\section*{Thermal resistance of a transistor on buried oxide}

\subsection*{Result and premises}

A transistor is represented by a line heat source of width $W$ and power $P$ in a long silicon film of thickness $t_s$. The film lies on a buried oxide of thickness $t_b$, and the oxide lies on a substrate at temperature $T_{\mathrm{sub}}$. At the position $x$ along the film, measured from the source, the temperature rise $\theta=T-T_{\mathrm{sub}}$ is
\begin{equation}\label{eq:profile}
\theta(x)=R_{\mathrm{th}}P\,e^{-|x|/\lambda},\qquad
\lambda=\sqrt{\frac{k_s t_s t_b}{k_{ox}}},
\end{equation}
where $k_s$ is the thermal conductivity of the film along its plane and $k_{ox}$ that of the oxide. The length $\lambda$ is called the healing length. The thermal resistance, defined as $\theta(0)/P$, is
\begin{equation}\label{eq:rth}
R_{\mathrm{th}}=\frac{\lambda}{2k_s t_s W}=\frac{1}{2W}\sqrt{\frac{t_b}{k_{ox}k_s t_s}} .
\end{equation}
If both faces of the film scatter phonons diffusely, $k_s$ is smaller than the bulk conductivity $k_{\mathrm{bulk}}$:
\begin{equation}\label{eq:F}
k_s=k_{\mathrm{bulk}}F(\eta),\qquad
F(\eta)=1-\frac{3}{2\eta}\left[\frac14-E_3(\eta)+E_5(\eta)\right].
\end{equation}
Here $\eta=t_s/\Lambda$, $\Lambda$ is the bulk phonon mean free path, and $E_m(\eta)=\int_0^1\mu^{m-2}e^{-\eta/\mu}\,d\mu$ is the exponential integral of order $m$. Boundary scattering thus multiplies $\lambda$ by $\sqrt F$ and $R_{\mathrm{th}}$ by $1/\sqrt F$.

The source line runs along $y$. The $z$ axis points upward, with the oxide in $-t_b<z<0$ and the film in $0<z<t_s$. The premises are the following.
\begin{enumerate}
\item The state is steady and the conductivities do not depend on temperature. The film is infinite along $x$. Film, oxide and source share the width $W$ and no heat crosses their side faces, so nothing depends on $y$.
\item The film has a single temperature at each $x$ and carries heat along $x$ by Fourier's law, with the thickness-averaged conductivity $k_s$.
\item The oxide conducts by Fourier's law along $z$ and carries no heat along $x$.
\item The lower face of the oxide is held at $T_{\mathrm{sub}}$, and the interfaces add no thermal resistance. No heat leaves through the top of the film, the gate or the contacts.
\item For Eq.~\eqref{eq:F}, the phonons are isotropic, have one speed and one mean free path, and obey the Boltzmann equation in the relaxation-time approximation. The conductivity found for a uniform gradient between diffusely reflecting faces is used as the local $k_s$ of premise 2.
\end{enumerate}

\subsection*{Problem 1. The film equation and its length scale}

Let the film receive the power $p(x)$ per unit length along $x$. Show that
\begin{equation}\label{eq:film}
-k_s t_s\frac{d^2\theta}{dx^2}+\frac{k_{ox}}{t_b}\,\theta=\frac{p(x)}{W},
\end{equation}
and that outside the source the temperature rise varies on the length $\lambda$ of Eq.~\eqref{eq:profile}.

\paragraph{Solution.}
By premise 3 the vertical heat flux in the oxide is the same at every depth. The temperature rise therefore falls linearly from $\theta(x)$ at $z=0$ to zero at $z=-t_b$, and the downward flux is $k_{ox}\theta/t_b$. By premise 2 the heat current through the film cross-section, counted positive along $+x$, is
\begin{equation}\label{eq:current}
Q(x)=-k_s t_s W\frac{d\theta}{dx}.
\end{equation}
A slice of length $dx$ receives $p\,dx$ from the source. It passes the net amount $(dQ/dx)\,dx$ to its neighbours and loses $(k_{ox}\theta/t_b)W\,dx$ to the oxide. Premises 1 and 4 exclude other losses, so
\begin{equation}
\frac{dQ}{dx}+\frac{k_{ox}W}{t_b}\,\theta=p .
\end{equation}
Inserting Eq.~\eqref{eq:current} and dividing by $W$ gives Eq.~\eqref{eq:film}. Where $p=0$ the equation reads
\begin{equation}\label{eq:homog}
\frac{d^2\theta}{dx^2}=\frac{k_{ox}}{k_s t_s t_b}\,\theta=\frac{\theta}{\lambda^2},
\end{equation}
with the solutions $e^{x/\lambda}$ and $e^{-x/\lambda}$. The square of $\lambda$ is the sheet conductance $k_s t_s$ of the film divided by the conductance per unit area $k_{ox}/t_b$ of the oxide.

\subsection*{Problem 2. The line source}

Put $p(x)=P\,\delta(x)$, with $\delta$ the Dirac function. Prove Eqs.~\eqref{eq:profile} and \eqref{eq:rth}, and find where the heat enters the oxide.

\paragraph{Solution.}
On each side of the source Eq.~\eqref{eq:homog} holds. The rise must stay bounded far away, which removes the growing exponential, and it must be continuous at $x=0$. Hence $\theta=\theta(0)e^{-|x|/\lambda}$. Integrating Eq.~\eqref{eq:film} across the source gives the jump condition
\begin{equation}
-k_s t_s W\left[\theta'(0^+)-\theta'(0^-)\right]=P .
\end{equation}
The two slopes are $\theta'(0^\pm)=\mp\theta(0)/\lambda$, so
\begin{equation}
\frac{2k_s t_s W}{\lambda}\,\theta(0)=P .
\end{equation}
This is the first form of Eq.~\eqref{eq:rth}, and inserting $\lambda$ gives the second. The factor 2 counts the two halves of the film, which conduct in parallel, each with the resistance $\lambda/(k_s t_s W)$.

Since $k_s t_s=\lambda^2k_{ox}/t_b$, a third form is
\begin{equation}\label{eq:slab}
R_{\mathrm{th}}=\frac{t_b}{k_{ox}\,(2\lambda W)},
\end{equation}
the resistance of an oxide slab of area $2\lambda W$. The power entering the oxide within a distance $X$ of the source is
\begin{equation}\label{eq:fraction}
\frac{k_{ox}W}{t_b}\int_{-X}^{X}\theta\,dx=P\left(1-e^{-X/\lambda}\right).
\end{equation}
It tends to $P$ for $X\to\infty$, as conservation of energy requires, and equals $P/2$ at $X=\lambda\ln2$. Doubling $t_b$ doubles the oxide resistance per unit area, but it also enlarges the area $2\lambda W$ by $\sqrt2$, so $R_{\mathrm{th}}$ grows by the factor $\sqrt2$.

\subsection*{Problem 3. A source of finite length}

Spread the power uniformly over $|x|<L/2$ and put $a=L/(2\lambda)$. Show that the peak temperature rise per unit power is
\begin{equation}\label{eq:peak}
R_{\mathrm{pk}}=R_{\mathrm{th}}\,\frac{1-e^{-a}}{a},
\end{equation}
and bound its difference from the line-source value.

\paragraph{Solution.}
Equation~\eqref{eq:film} is linear, so each element $dx'$ acts as a line source of power $P\,dx'/L$, and the contributions add. For $|x|\le L/2$, splitting the integral at $x'=x$ gives
\begin{equation}
\theta(x)=\frac{R_{\mathrm{th}}P}{L}\int_{-L/2}^{L/2}e^{-|x-x'|/\lambda}\,dx'
=\frac{R_{\mathrm{th}}P}{a}\left[1-e^{-a}\cosh\frac{x}{\lambda}\right].
\end{equation}
Outside the source the rise decays exponentially from its value at the edge. The maximum therefore lies at $x=0$, which proves Eq.~\eqref{eq:peak}.

For the bound, write $(1-e^{-a})/a=\int_0^1e^{-a\xi}\,d\xi$ and use $1-a\xi\le e^{-a\xi}\le1$. Integration over $\xi$ yields
\begin{equation}
1-\frac{L}{4\lambda}\le\frac{R_{\mathrm{pk}}}{R_{\mathrm{th}}}\le1 .
\end{equation}
The line source is thus the limit $L\ll\lambda$. In the opposite limit, Eqs.~\eqref{eq:slab} and \eqref{eq:peak} give $R_{\mathrm{pk}}\simeq R_{\mathrm{th}}/a=t_b/(k_{ox}WL)$. This is the resistance of the oxide directly beneath the source, and the film conductivity has dropped out of it.

\subsection*{Problem 4. Lateral conduction in the oxide}

Replace premise 3 by isotropic conduction in the oxide, and call the resulting line-source resistance $R_{\mathrm{2D}}$. With $\varepsilon=t_b/\lambda$, show that
\begin{equation}\label{eq:bounds}
\frac{1}{\sqrt{1+\varepsilon^2/3}}\le\frac{R_{\mathrm{2D}}}{R_{\mathrm{th}}}\le1,
\qquad \varepsilon^2=\frac{k_{ox}t_b}{k_s t_s}.
\end{equation}

\paragraph{Solution.}
The temperature rise in the oxide now obeys Laplace's equation in $x$ and $z$. Define the transform of the film temperature rise by $\tilde\theta(q)=\int\theta(x)e^{-iqx}\,dx$. In the oxide, the component of wave number $q$ that vanishes at $z=-t_b$ and matches the film at $z=0$ is
\begin{equation}
\tilde\theta(q)\,\frac{\sinh[q(z+t_b)]}{\sinh(qt_b)} .
\end{equation}
Its downward flux at $z=0$ is $k_{ox}q\coth(qt_b)\,\tilde\theta$, which takes the place of $k_{ox}\tilde\theta/t_b$ in the transform of Eq.~\eqref{eq:film}:
\begin{equation}
\left[k_s t_s q^2+k_{ox}q\coth(qt_b)\right]\tilde\theta(q)=\frac PW .
\end{equation}
The bracket is even in $q$, so $\theta(0)=\pi^{-1}\int_0^\infty\tilde\theta\,dq$. Substituting $u=q\lambda$ and using Eq.~\eqref{eq:slab} gives
\begin{equation}\label{eq:twoD}
\frac{R_{\mathrm{2D}}}{R_{\mathrm{th}}}=\frac2\pi\int_0^\infty\frac{du}{u^2+\varepsilon u\coth(\varepsilon u)} .
\end{equation}

To bound the integral, consider for $s\ge0$ the functions $f_1=s\cosh s-\sinh s$ and $f_2=(1+s^2/3)\sinh s-s\cosh s$. Both vanish at $s=0$, and their derivatives are $f_1'=s\sinh s$ and $f_2'=sf_1/3$. Hence $f_1\ge0$, and in turn $f_2\ge0$. Division by $\sinh s$ gives
\begin{equation}
1\le s\coth s\le1+\frac{s^2}{3}.
\end{equation}
The denominator in Eq.~\eqref{eq:twoD} therefore lies between $1+u^2$ and $1+(1+\varepsilon^2/3)u^2$. Since $\int_0^\infty du/(1+b^2u^2)=\pi/(2b)$ for $b>0$, Eq.~\eqref{eq:bounds} follows. Equation~\eqref{eq:rth} is an upper bound on $R_{\mathrm{2D}}$, and the two coincide in the limit $k_{ox}t_b\ll k_s t_s$.

\subsection*{Problem 5. Conductivity of a film with diffuse faces}

Derive Eq.~\eqref{eq:F} from premise 5.

\paragraph{Solution.}
Let $v$ be the phonon speed and $C$ the heat capacity per unit volume. A direction of flight has the component $\mu$ along $z$ and the component $\Omega_x=\sqrt{1-\mu^2}\cos\varphi$ along $x$, where $\varphi$ is the azimuth. Write the excess phonon energy per unit volume and solid angle as $(C\theta+g)/4\pi$, so that $g$ measures the departure from local equilibrium. For a uniform gradient $\theta'$ along $x$, the function $g$ is independent of $x$, and the steady Boltzmann equation is
\begin{equation}\label{eq:bte}
C\,\Omega_x\theta'+\mu\frac{\partial g}{\partial z}=-\frac g\Lambda .
\end{equation}
The heat flux along the film is the integral over all directions
\begin{equation}
j_x=\frac{v}{4\pi}\int\Omega_x\,g\,d\Omega .
\end{equation}
In the bulk, $g=-C\Lambda\Omega_x\theta'$. The directional average of $\Omega_x^2$ is $1/3$, so $k_{\mathrm{bulk}}=Cv\Lambda/3$.

A diffuse face returns the arriving energy isotropically. The solution sought is proportional to $\cos\varphi$, so the arriving $g$ averages to zero over the azimuth, and phonons leave the face with $g=0$. For $\mu>0$ they leave from $z=0$, and Eq.~\eqref{eq:bte} gives
\begin{equation}
g=-C\Lambda\Omega_x\theta'\left[1-e^{-z/(\Lambda\mu)}\right].
\end{equation}
For $\mu<0$ the same expression holds with $z$ replaced by $t_s-z$ and $\mu$ by $|\mu|$. The two hemispheres thus contribute equally to the flux averaged over the thickness. The thickness average of the bracket is $1-(\mu/\eta)(1-e^{-\eta/\mu})$, and the integral of $\cos^2\varphi$ over the azimuth is $\pi$. Setting the averaged flux equal to $-k_s\theta'$ and dividing by $k_{\mathrm{bulk}}$ gives
\begin{equation}\label{eq:Fint}
F(\eta)=\frac32\int_0^1(1-\mu^2)\left[1-\frac\mu\eta\left(1-e^{-\eta/\mu}\right)\right]d\mu .
\end{equation}
The integrals needed are $\int_0^1(1-\mu^2)\,d\mu=2/3$, $\int_0^1\mu(1-\mu^2)\,d\mu=1/4$ and $\int_0^1(\mu-\mu^3)e^{-\eta/\mu}\,d\mu=E_3-E_5$. They turn Eq.~\eqref{eq:Fint} into Eq.~\eqref{eq:F}, the Fuchs--Sondheimer formula for diffuse faces.

\subsection*{Problem 6. Dependence on the film thickness}

Let $R_{\mathrm{bulk}}$ be the value of Eq.~\eqref{eq:rth} for $k_s=k_{\mathrm{bulk}}$. Show that $R_{\mathrm{th}}>R_{\mathrm{bulk}}$, and that the exponent $n=-d\ln R_{\mathrm{th}}/d\ln t_s$ lies between $1/2$ and $1$. Find $R_{\mathrm{th}}$ for $t_s\ll\Lambda$.

\paragraph{Solution.}
Combining Eqs.~\eqref{eq:rth} and \eqref{eq:F} gives
\begin{equation}\label{eq:combined}
R_{\mathrm{th}}=\frac{R_{\mathrm{bulk}}}{\sqrt{F(\eta)}}
=\frac{1}{2W}\sqrt{\frac{t_b}{k_{ox}k_{\mathrm{bulk}}\Lambda\,\eta F(\eta)}} .
\end{equation}
The bracket in Eq.~\eqref{eq:Fint} equals $\int_0^1(1-e^{-\eta\xi/\mu})\,d\xi$, and the weight $\frac32(1-\mu^2)$ is non-negative with unit integral. So $F$ is an average of functions of $\eta$ that start from zero, increase, are strictly concave and stay below 1. It inherits these properties, which imply $0<F<1$ and $0<\eta F'<F$. The first pair of inequalities proves $R_{\mathrm{th}}>R_{\mathrm{bulk}}$.

Differentiating Eq.~\eqref{eq:combined}, with $dE_m/d\eta=-E_{m-1}$, gives
\begin{equation}\label{eq:exponent}
n=\frac12\left(1+\frac{\eta F'}{F}\right)
=\frac{1-\frac32\left[E_2(\eta)-E_4(\eta)\right]}{2F(\eta)} .
\end{equation}
The second pair of inequalities then proves $1/2<n<1$. For $\eta\gg1$ the exponential integrals decay exponentially, so $F\simeq1-3/(8\eta)$ and $n\to1/2$.

For small $\eta$, with $\gamma$ Euler's constant, the series of the exponential integrals are
\begin{align}
E_3&=\frac12-\eta+\frac{\eta^2}{2}\left(\ln\frac1\eta+\frac32-\gamma\right)+O(\eta^3),\\
E_5&=\frac14-\frac\eta3+\frac{\eta^2}{4}+O(\eta^3).
\end{align}
In the bracket of Eq.~\eqref{eq:F} the constant terms cancel, and the linear term $2\eta/3$ removes the leading 1 of $F$. What remains is
\begin{equation}
F=\frac{3\eta}{4}\left(\ln\frac1\eta+1-\gamma\right)+O(\eta^2).
\end{equation}
Under premises 1 to 5, the resistance for $t_s\ll\Lambda$ is therefore
\begin{equation}
R_{\mathrm{th}}\simeq\frac{1}{Wt_s}
\sqrt{\frac{t_b\Lambda}{3k_{ox}k_{\mathrm{bulk}}\left[\ln(\Lambda/t_s)+1-\gamma\right]}} .
\end{equation}
Thinning reduces both the cross-section and the conductivity of the film. It thereby changes the law $R_{\mathrm{th}}\propto t_s^{-1/2}$ into $R_{\mathrm{th}}\propto t_s^{-1}$, apart from the logarithm.

\subsection*{Problem 7. A thin silicon film with boundary scattering}

A transistor of width $W=1000$~nm lies in a film with $t_s=20$~nm on an oxide with $t_b=100$~nm. For bulk silicon take the compiled value $k_{\mathrm{bulk}}=130$~W/(m\,K) (Ioffe Institute, temperature not stated). The mean free path $\Lambda=100$~nm and the oxide conductivity $k_{ox}=1.4$~W/(m\,K) are assumed parameters, so the results belong to this model. Find $\lambda$ and $R_{\mathrm{th}}$ with and without boundary scattering, the effect of lateral conduction in the oxide, and the variation with film thickness.

\paragraph{Solution.}
The thickness ratio is $\eta=0.200$. Equation~\eqref{eq:F} gives $F=0.323$ and $k_s=42.0$~W/(m\,K). Equations~\eqref{eq:profile} and \eqref{eq:rth} then give
\begin{equation}
\lambda=245\ \mathrm{nm},\qquad R_{\mathrm{th}}=146\ \mathrm{K/mW}.
\end{equation}
By Eq.~\eqref{eq:fraction}, half of the heat enters the oxide within 170~nm of the source. With the bulk conductivity the healing length would be 431~nm and the resistance $R_{\mathrm{bulk}}=82.9$~K/mW. Boundary scattering raises the resistance by the factor 1.76.

For lateral conduction in the oxide the parameter is $\varepsilon=0.408$. Equation~\eqref{eq:bounds} confines $R_{\mathrm{2D}}/R_{\mathrm{th}}$ between 0.973 and 1, and numerical integration of Eq.~\eqref{eq:twoD} gives 0.977. This path lowers the resistance by 2.3\,\%, a smaller change than the increase of 76\,\% from boundary scattering.

The table repeats the calculation for several thicknesses with the other inputs fixed. The exponent $n$ is from Eq.~\eqref{eq:exponent}, and the last column is the lower bound of Eq.~\eqref{eq:bounds}.
\begin{center}
\begin{tabular}{cccccc}
\hline
$t_s$ (nm) & $F$ & $\lambda$ (nm) & $R_{\mathrm{th}}$ (K/mW) & $n$ & $(1+\varepsilon^2/3)^{-1/2}$\\
\hline
10 & 0.209 & 139 & 256 & 0.831 & 0.924 \\
20 & 0.323 & 245 & 146 & 0.794 & 0.973 \\
100 & 0.684 & 797 & 44.8 & 0.663 & 0.997 \\
\hline
\end{tabular}
\end{center}
Thinning the film from 100~nm to 10~nm multiplies $R_{\mathrm{th}}$ by 5.72. With a fixed conductivity the factor would be 3.16.

Compared with $R_{\mathrm{bulk}}\propto t_s^{-1/2}$, the resistance $R_{\mathrm{th}}$ with boundary scattering rises more steeply as the film is thinned, as the logarithmic plot shows for $W=1000$~nm, $t_b=100$~nm, $\Lambda=100$~nm and the same $k_{\mathrm{bulk}}$ and $k_{ox}$ as above. The two curves approach each other for $t_s\gg\Lambda$ and separate widely for $t_s<\Lambda$. The third curve, $R_{\mathrm{2D}}$ from Eq.~\eqref{eq:twoD}, falls visibly below $R_{\mathrm{th}}$ only for the thinnest films, where lateral conduction in the oxide offsets part of the increase.

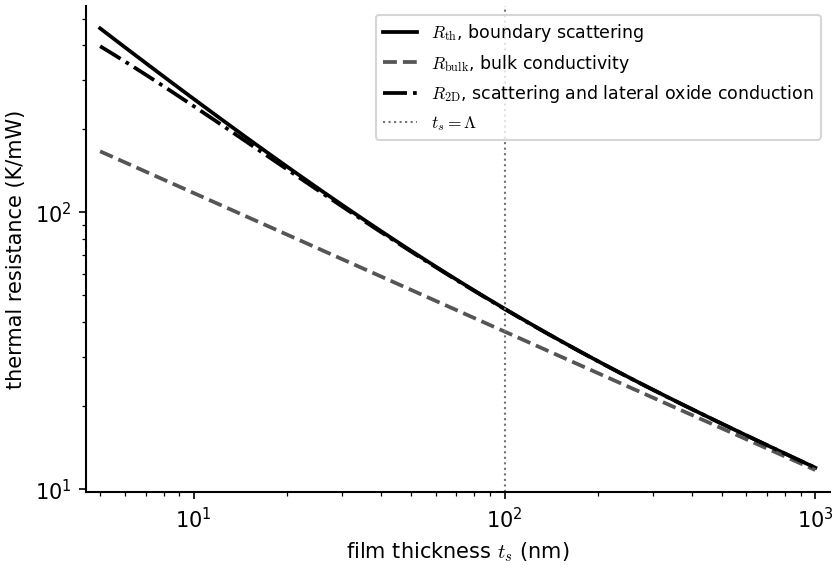

\subsection*{Problem 8. Self-heating in a hot-carrier lifetime projection}

The transistor of Problem 7, with $t_s=20$~nm, dissipates its power over a length $L=50$~nm, and $T_{\mathrm{sub}}=300$~K. The steady power is 0.6~mW under stress and 0.2~mW in use. As a model of hot-carrier ageing, let damage accumulate at the rate $r\,e^{-E_a/(k_BT)}$ until it reaches a fixed failure level. Here $T$ is the peak film temperature, $k_B$ is Boltzmann's constant, the factor $r$ depends on bias and not on temperature, and $E_a=0.2$~eV is assumed. Find the thermal factor in the projection from stress to use, with and without boundary scattering.

\paragraph{Solution.}
The lifetime $\tau$ is inversely proportional to the damage rate, so
\begin{equation}\label{eq:life}
\frac{\tau_{\mathrm{use}}}{\tau_{\mathrm{str}}}=\frac{r_{\mathrm{str}}}{r_{\mathrm{use}}}\,A,\qquad
A=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_{\mathrm{use}}}-\frac1{T_{\mathrm{str}}}\right)\right].
\end{equation}
Under premises 1 to 5 each temperature is $T=T_{\mathrm{sub}}+R_{\mathrm{pk}}P$. With boundary scattering $a=0.102$, and Eq.~\eqref{eq:peak} gives $R_{\mathrm{pk}}=139$~K/mW. The peak temperatures are $T_{\mathrm{str}}=383$~K and $T_{\mathrm{use}}=328$~K, and Eq.~\eqref{eq:life} gives $A=2.79$.

With the bulk conductivity the same steps give $R_{\mathrm{pk}}=80.5$~K/mW, temperatures of 348~K and 316~K, and $A=1.97$. The film with boundary scattering is hotter at both biases. Its lifetime is shorter than that of the film with bulk conductivity by the factor 1.83 under stress and by the smaller factor 1.30 in use. For a given stress lifetime and a given ratio $r_{\mathrm{str}}/r_{\mathrm{use}}$, a projection made with the bulk conductivity therefore corrects too little for the heating under stress, and it yields 71\,\% of the use lifetime of the model with boundary scattering.